Copper interconnect lines age by electromigration in an oven, each at its own constant temperature. In a model with Arrhenius lifetimes, linearized about 573 K, the temperature differences alone give $\ln t$ a standard deviation $s_T$; differences in line quality alone give $s_0$. The drawing adds the two as steps whose lengths are these spreads. The cosine of the angle between the step directions is the correlation $\rho$ of the two contributions to $\ln t$, and the distance from O to the end of the second step is the total spread $s$.

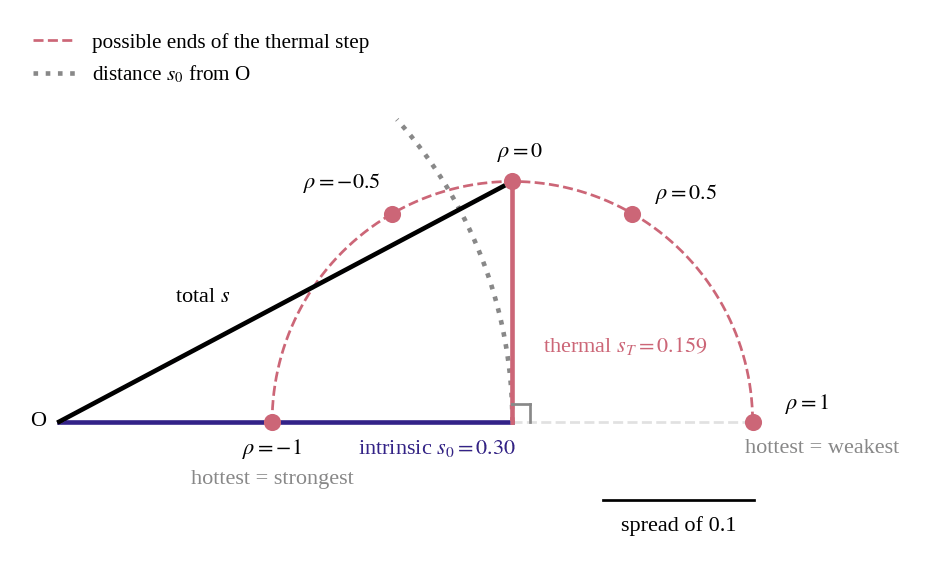

**Exercise**

(a) For which $\rho$ does the widening caused by the oven vanish, although the lines still differ in temperature? Determine it from the drawing and explain the cancellation.

(b) Keep that $\rho$ and halve the temperature scatter. Does $s$ rise, fall or stay the same?

**Solution**

(a) No widening means $s=s_0$, so the thermal step must end where the dashed semicircle crosses the dotted arc. Measured with the scale bar, this crossing lies about 0.04 to the left of the vertical red line. Dividing by the step length gives

$$\rho\approx-\frac{0.04}{0.159}\approx-0.25 .$$

The variances explain it:

$$s^2=s_0^2+s_T^2+2\rho s_0s_T .$$

The thermal variance is still there, but a negative covariance term cancels it when

$$\rho=-\frac{s_T}{2s_0}=-\frac{0.159}{0.60}=-0.265,$$

in agreement with the reading. Hotter lines tend to be intrinsically stronger, and a weak tendency is enough.

(b) It falls. Draw the thermal step from the right end of the blue line to the crossing. Both ends lie on the dotted circle about O, so the step is a chord, and its midpoint lies inside the circle:

$$s=\sqrt{s_0^2-(s_T/2)^2}=0.289 .$$

Halving the scatter quarters the thermal variance but only halves the covariance term, which now wins. Removing the remaining scatter would widen the distribution again, back to $s_0$. An unchanged width can therefore hide a temperature scatter that is far from zero.